# Cooling the model chain from 300 K to 3 K

The aim is to see how much farther the density ripples around an impurity reach when thermal smearing drops a hundredfold. The system is a model: independent electrons on a hard-walled line of 2000 grid points, in a fixed, unscreened attractive potential. Their Fermi occupations come from $P$ shifted matrix inversions, placed on a contour around the spectrum. Before running anything, we need to know what the cooling costs.

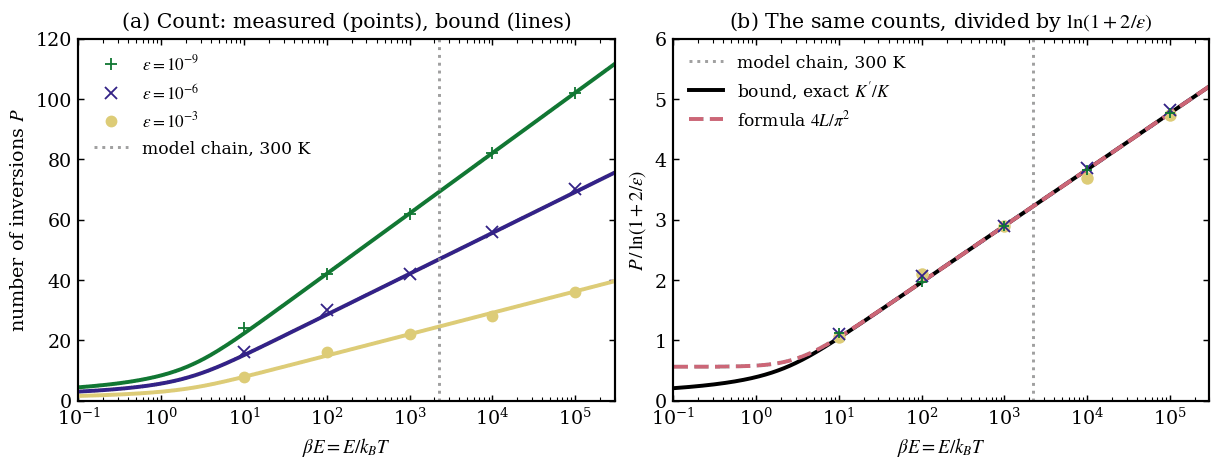

Here $E$ bounds the distance of any level from the chemical potential, and $\epsilon$ is the largest allowed occupation error. The lines give a sufficient $P$; the points are the smallest even counts found by testing.

**Temperature: a small cost.** In panel (a), read the dark blue line where the dotted line crosses it, then again two decades to the right, just beyond the last cross. That second position is the chain at 3 K. The count has grown by a factor of only about 1.6.

**Accuracy: a similar cost.** Now stay on the dotted line and climb from dark blue to green. Three more digits cost nearly as much as the whole cooling.

**The simple formula: no concern.** In panel (b), the dashed and black curves separate visibly only below $\beta E\approx10$. With $E$ fixed, this chain would get there at about 67,000 K.

**Chain length: the dominant cost.** Near the chemical potential the levels are 0.021 eV apart. That is $0.8\,k_BT$ at 300 K, but about $80\,k_BT$ at 3 K. The cooled short chain would show its own level gaps instead of a metal's response. Restoring the ratio takes a chain about 100 times longer. At unchanged grid spacing $E$ hardly moves, so neither does $P$, but each inversion for the density takes 100 times the work. Together with the larger $P$, the run costs about 160 times the present one.

## Plan

1. **Test the count on the short chain.** Run 2000 points at 3 K with $\epsilon=10^{-6}$ and $P=74$. Compare the occupations with full diagonalization of the same matrix.
2. **Run the long chain.** Use 200,000 points at the same spacing, again with $P=74$. Record the density around the impurity.
3. **Check without diagonalization.** Repeat step 2 with $\epsilon=10^{-9}$, taking $P$ from the green line at the 3 K position and rounding up generously to an even number. Rounding errors aside, the occupation per spin at any grid point should shift by no more than about $10^{-6}$. A larger shift points to a fault in the contour or in $E$.

Choose $E$ on the safe side throughout. Doubling it adds only about four inversions at $\epsilon=10^{-6}$, whereas a level beyond $E$ voids the error guarantee. Effort saved on $P$ is minor; the computing budget should be set by the chain length.